OEP versus Hartree–Fock: total energies and orbital energies

The Hartree–Fock (HF) method and the optimised effective potential (OEP) method for exchange minimise the same energy expression over two different sets of determinants. This page derives the ordering of the two minima, their difference to second order in the interaction strength, and the relation between their orbital energies to first order. Both minimisations are then carried out for a model of the Cd atom.

1. Premises and conventions

We use Hartree atomic units. The coordinate x = (r, σ) combines position and spin, and ∫dx includes the spin sum. For a one-electron operator A we write A_pq = ⟨p|A|q⟩.

P1. The N electrons are nonrelativistic. Their Hamiltonian H is the sum of a fixed Hermitian operator h for each electron and the repulsion 1/|r − r′| for each pair. The operator h contains the kinetic energy and the potential of the nucleus or of a frozen core.

P2. A local potential is a real function v(x) that acts by multiplication. It is called admissible if the N lowest spin orbitals of

   (h + v) φ_p = ε_p φ_p

are separated from all others by a gap. Their determinant is Φ[v]. Indices i, j label occupied and a, b empty spin orbitals, so Δ_ai = ε_a − ε_i > 0. Sums over a include an integral over any continuum.

P3. The minima defined in section 3 exist, and small changes of the minimising potential leave it admissible. If a symmetry is imposed, such as spherical symmetry with closed subshells, it is imposed on determinants and potentials alike.

P4. For the family of Hamiltonians defined in section 5, the HF minimiser depends smoothly on the coupling λ, starting from λ = 0.

2. The energy of a determinant and its variation

A determinant is fixed, up to a phase, by the projector γ on its occupied orbitals. The kernel of γ is γ(x,x′) = Σ_i φ_i(x) φ_i*(x′), and the density is ρ(x) = γ(x,x). We define the Hartree potential and the exchange operator, the latter including its minus sign:

   v_H(r) = ∫ ρ(x′)/|r − r′| dx′,
   (Kφ)(x) = −∫ γ(x,x′) φ(x′)/|r − r′| dx′.

With G[γ] = v_H + K, the Slater–Condon rules give the expectation value of H as

   E[γ] = Tr(hγ) + ½ Tr(γ G[γ]).   (1)

This is the HF energy expression, also written E[Φ]. The map G is linear, and interchanging x and x′ in the double integrals shows that Tr(A G[B]) = Tr(B G[A]). When γ changes by δ, the two cross terms in (1) are therefore equal, and

   E[γ + δ] − E[γ] = Tr(Fδ) + ½ Tr(δ G[δ]),   (2)

where F = h + G[γ] is the Fock operator.

The occupied space of a determinant near γ is spanned by functions φ_i + Σ_a κ_ai φ_a with a small matrix κ. Their overlap matrix is 1 + κ†κ; call its inverse Q. The new projector has the occupied–occupied block Q, the empty–occupied block κQ and the empty–empty block κQκ†. Expanding Q = 1 − κ†κ + … gives

   δ_ai = δ_ia* = κ_ai + O(κ³),
   δ_ij = −(κ†κ)_ij + O(κ⁴),
   δ_ab = (κκ†)_ab + O(κ⁴).   (3)

The part of (2) that is linear in κ is thus

   δE = 2 Re Σ_ia F_ai* κ_ai.   (4)

3. The ordering of the energies

The two methods are defined by

   E_HF = minimum of E[Φ] over all determinants Φ,
   E_OEP = minimum of E[Φ[v]] over all admissible v.

Each Φ[v] is a determinant, so the second minimum is taken over a subset of the first set and cannot be lower. Any admissible potential v′ is itself a candidate in the second minimisation, so it cannot give less than E_OEP. Hence

   E_HF ≤ E_OEP ≤ E[Φ[v′]].   (5)

The potential v′ may come from the Krieger–Li–Iafrate (KLI) scheme, from the local density approximation or from any other prescription. The right-hand member of (5) is expression (1) evaluated with the orbitals of v′, and is to be distinguished from the value of the density functional that produced v′.

4. The OEP equation

From here on v is the minimising potential and h₀ = h + v. The symbols γ, φ, ε, v_H and K refer to Φ[v]. The exchange potential v_x is defined by v = v_H + v_x, so the Fock operator is

   F = h + v_H + K = h₀ + M,   M = K − v_x.   (6)

Since h₀ is diagonal in its own orbitals, F_ai = M_ai.

Now change v by δv. Mixing among the occupied orbitals leaves the projector unchanged. For the mixing with empty orbitals, first-order perturbation theory applies because of the gap and gives κ_ai = −⟨a|δv|i⟩/Δ_ai. By (4),

   δE = −2 Re Σ_ia M_ai* ⟨a|δv|i⟩/Δ_ai.   (7)

At the minimum this vanishes for every real δv(x). The coefficient of δv(x) must then vanish at each x, which is the OEP equation:

   Re Σ_ia M_ai φ_a(x) φ_i*(x)/Δ_ai = 0.   (8)

Two consequences follow for the non-negative sum

   S = Σ_ia |M_ai|²/Δ_ai.   (9)

First, replace v_x in S by v_x + η, with η local and with orbitals and levels held fixed. Each M_ai becomes M_ai − η_ai. The term linear in η is (7) with δv = η and vanishes, so S rises by Σ_ia |η_ai|²/Δ_ai. The potential v_x is therefore a weighted least-squares fit of a local potential to the occupied–empty matrix elements of K.

Second, suppose S > 0. The choice κ_ai = −τM_ai/Δ_ai with small positive τ gives δE = −2τS in (4), so a determinant of lower energy exists. The first inequality in (5) is thus strict unless every M_ai vanishes.

5. The expansion parameter

To define orders, multiply the electron repulsion by λ and replace h by

   h_λ = h₀ − λ(v_H + v_x),

with v_H and v_x frozen at their OEP values. At λ = 1 we have h_λ = h and recover the original problem. At λ = 0 the electrons move independently under h₀, and the gap makes Φ[v] the unique minimiser.

The energy of a determinant with projector γ′ is now

   E_λ[γ′] = Tr(h_λ γ′) + (λ/2) Tr(γ′ G[γ′]).

Its Fock operator at γ′ = γ is

   F_λ = h₀ − λ(v_H + v_x) + λ(v_H + K) = h₀ + λM.   (10)

Equation (8) is linear in M and remains true when M is replaced by λM. The same determinant Φ[v] therefore solves the OEP equation for every λ. We define its distance from the HF minimum as

   D(λ) = E_λ[γ] − minimum over γ′ of E_λ[γ′],

so that D(0) = 0 and D(1) = E_OEP − E_HF. "First order" and "second order" below mean powers of λ in this family.

6. The energy difference to second order

Applying (2) to E_λ and using (10) gives

   E_λ[γ + δ] − E_λ[γ] = Tr(h₀δ) + λ Tr(Mδ) + (λ/2) Tr(δ G[δ]).   (11)

The first term involves the diagonal elements of δ. By (3), each pair i, a adds |κ_ai|² to level a and removes it from level i, so

   Tr(h₀δ) = Σ_ia Δ_ai |κ_ai|² + O(κ⁴).

The second term is 2λ Re Σ_ia M_ai* κ_ai + O(λκ²), and the third is O(λκ²). By P4 the minimiser has κ = O(λ), so all these remainders are O(λ³). In particular, the interaction term quadratic in δ first contributes at third order. Completing the square in what is left,

   E_λ[γ + δ] − E_λ[γ] = Σ_ia Δ_ai |κ_ai + λM_ai/Δ_ai|² − λ²S + O(λ³).

Every Δ_ai is positive, so the minimum lies at

   κ_ai = −λM_ai/Δ_ai + O(λ²),   (12)

and its depth is

   D(λ) = λ²S + O(λ³).   (13)

Truncating after the second order and setting λ = 1 gives

   E_OEP − E_HF ≈ Σ_ia |⟨a|K − v_x|i⟩|²/(ε_a − ε_i).   (14)

There is no first-order term, and the second-order term has the sign required by (5).

Equations (3) and (12) also give the difference between the HF and OEP densities:

   δρ(x) = −2λ Re Σ_ia M_ai φ_a(x) φ_i*(x)/Δ_ai + O(λ²).

The real part of the sum vanishes by (8). The two densities thus agree through first order, although the projectors differ at first order whenever S > 0.

7. The orbital energies to first order

Define the orbital exchange potential u_i(x) = (Kφ_i)(x)/φ_i(x) at points where φ_i is not zero, and the averages

   ū_i = ∫ |φ_i|² u_i dx = ⟨i|K|i⟩,
   v̄_i = ∫ |φ_i|² v_x dx = ⟨i|v_x|i⟩.

The HF orbital energies are the eigenvalues of the Fock operator built from the HF projector γ + δ. By the linearity of G this operator is F_λ + λG[δ]. Since δ = O(λ), it equals h₀ + λM + O(λ²).

Within a degenerate level we choose the φ_i to diagonalise M. If all occupied subshells of the atom are closed and v_x is spherical and independent of spin, both K and v_x commute with rotations of space and spin. Then so does M, and any choice within a subshell diagonalises it. First-order perturbation theory then gives

   ε_i^HF(λ) = ε_i + λ(ū_i − v̄_i) + O(λ²).   (15)

Truncating after the first order and setting λ = 1,

   ε_i^HF ≈ ε_i + ū_i − v̄_i.   (16)

Equation (8) leaves an additive constant in v_x free, because ⟨a|i⟩ = 0. Such a constant raises ε_i and v̄_i equally and drops out of (16). We fix it by requiring v̄_i = ū_i for the highest occupied level. With this convention, the HF and OEP energies of that level agree through first order.

8. Numerical illustration: a model Cd atom

The model. We take the nuclear charge 48 and assume a frozen core of 36 electrons, which leaves a core charge Z_c = 12. The valence configuration is taken as 4d¹⁰5s², with occupations g_s = 2 for l = 0 and g_d = 10 for l = 2. Spherical symmetry and closed subshells are imposed.

For each l, radial motion is reduced to two non-overlapping states n = 1, 2 on thin spheres of assumed radii r₁ = 1 bohr and r₂ = 3 bohr. The operator h becomes a 2 × 2 matrix for each l:

   h_l(n,n) = −Z_c/r_n + l(l + 1)/(2r_n²),   h_l(1,2) = h_l(2,1) = −t_l.

An assumed core repulsion of 4 hartree is added to h_s(1,1). The assumed radial couplings are t_s = 0.2 hartree and t_d = 0.5 hartree. All results below belong to this model and its assumed parameters.

The occupied radial vector of subshell l is c_l = (cos θ_l, sin θ_l), and sphere n holds q_n = Σ_l g_l c_l(n)² electrons. The multipole expansion of the repulsion has the radial factors

   w_k(m,n) = (smaller of r_m, r_n)^k / (larger of r_m, r_n)^(k+1),

so that v_H(n) = Σ_m w₀(n,m) q_m.

By the addition theorem for spherical harmonics, exchange with a closed subshell l′ weights multipole k by g_l′/2 times the square of the 3j symbol (l k l′; 0 0 0). The squares needed are 1 for (0 0 0), 1/5 for (0 2 2) and its permutations, and 2/35 for (2 2 2) and (2 4 2). With each w_k taken at (m,n),

   K_s(m,n) = −c_s(m)c_s(n) w₀ − c_d(m)c_d(n) w₂,
   K_d(m,n) = −c_d(m)c_d(n) [w₀ + (2/7)(w₂ + w₄)] − (1/5) c_s(m)c_s(n) w₂.

Expression (1) becomes

   E(θ_s, θ_d) = Σ_l g_l c_l · (h_l + ½v_H + ½K_l) c_l.   (17)

The two searches. HF varies the two angles independently. A spherical local potential consists of two numbers, and apart from a constant it is specified by the step y = v(2) − v(1). Diagonalising h_l + v gives the level spacing and the angle of the lower state:

   z_l = h_l(2,2) − h_l(1,1) + y,
   Δ_l = √(z_l² + 4t_l²),
   cos 2θ_l = z_l/Δ_l,   0 < θ_l < π/2.

The centres of the s and d level pairs differ by 0.333 hartree, which is less than t_s + t_d. Both lower levels thus lie below both upper levels, and every y is admissible. The OEP search runs along the curve that y traces in the plane of the two angles.

By symmetry, M connects each occupied orbital to one empty orbital, which has the same angular and spin parts and the radial vector (−sin θ_l, cos θ_l). Put

   b_l = sin θ_l cos θ_l,   U_l = u_l(2) − u_l(1),
   V = v_x(2) − v_x(1) = y − v_H(2) + v_H(1),

where u_l(n) = (K_l c_l)(n)/c_l(n). The connecting matrix element is b_l(U_l − V), and (8) and (9) become

   Σ_l g_l b_l² (U_l − V)/Δ_l = 0,   (18)
   S = Σ_l g_l b_l² (U_l − V)²/Δ_l.   (19)

Two other local potentials serve as v′ in (5). The Slater potential is the weighted average

   v_x(n) = Σ_l g_l c_l(n)² u_l(n)/q_n.

The KLI potential is defined by

   Σ_l g_l c_l(n)² [u_l(n) − v_x(n) − ū_l + v̄_l] = 0.

On the inner sphere the bracket equals −(U_l − V) sin²θ_l, so the KLI condition is (18) without the denominators Δ_l. Each prescription is solved self-consistently as one equation for y.

Total energies. Minimising (17) over both angles gives E_HF = -52.28590 hartree. The three local potentials give:

   Potential    y (hartree)    E − E_HF (meV)
   OEP          -4.5748        21.21
   KLI          -4.5733        21.46
   Slater       -4.5641        33.51

These energies obey (5). At the OEP solution U_s = 0.8384 hartree and U_d = 0.9024 hartree. The single step V = 0.8924 hartree lies between them and cannot equal both, so S > 0 and E_OEP lies strictly above E_HF.

Compared with the HF minimum, every local potential of the model gives a higher energy, as the plot of E − E_HF against the step y at λ = 1 shows. The lowest point of the curve is the OEP, which still lies 21.21 meV above E_HF. The KLI step falls close to this minimum and costs only a further 0.25 meV, whereas the Slater step costs a further 12.3 meV.

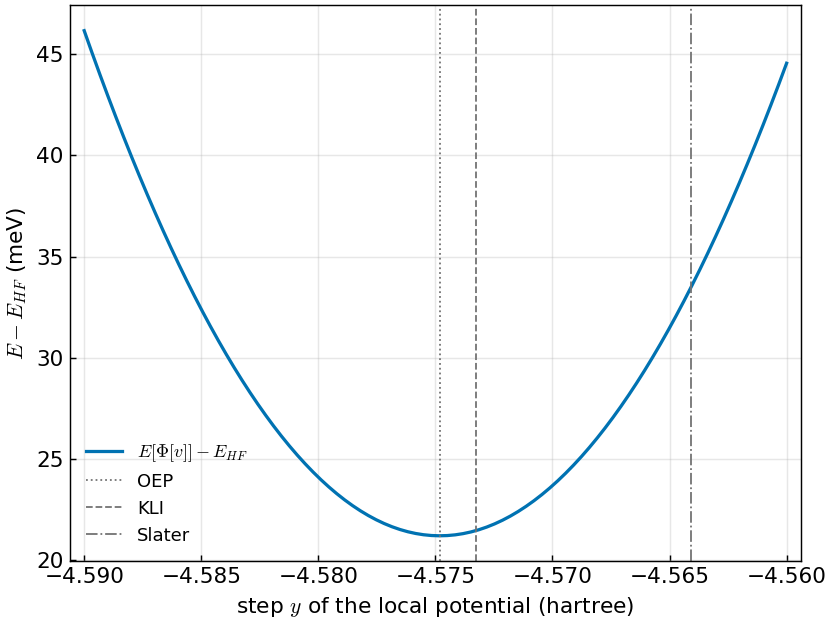

With Δ_s = 0.7003 hartree and Δ_d = 1.2551 hartree, (19) gives S = 21.95 meV. Repeating the HF minimisation along the family of section 5 shows the approach to the limit in (13):

   λ        D(λ)/λ² (meV)    D(λ)/(λ²S)
   1        21.21            0.9666
   0.1      21.88            0.9970
   0.01     21.94            0.9997

Orbital energies. The highest occupied level of the model is 5s, so the constant in v_x is fixed by v̄_s = ū_s. In eV, at λ = 1:

   Subshell    ε (OEP)     ū − v̄      Eq. (16)    ε (HF)
   5s          -12.566     0          -12.566     -12.540
   4d          -29.186     -1.478     -30.664     -30.663

For 5s, where the first-order term vanishes by convention, the HF and OEP levels differ by 0.026 eV. For 4d they differ by 1.48 eV, and adding ū_d − v̄_d reduces the difference to 0.0011 eV.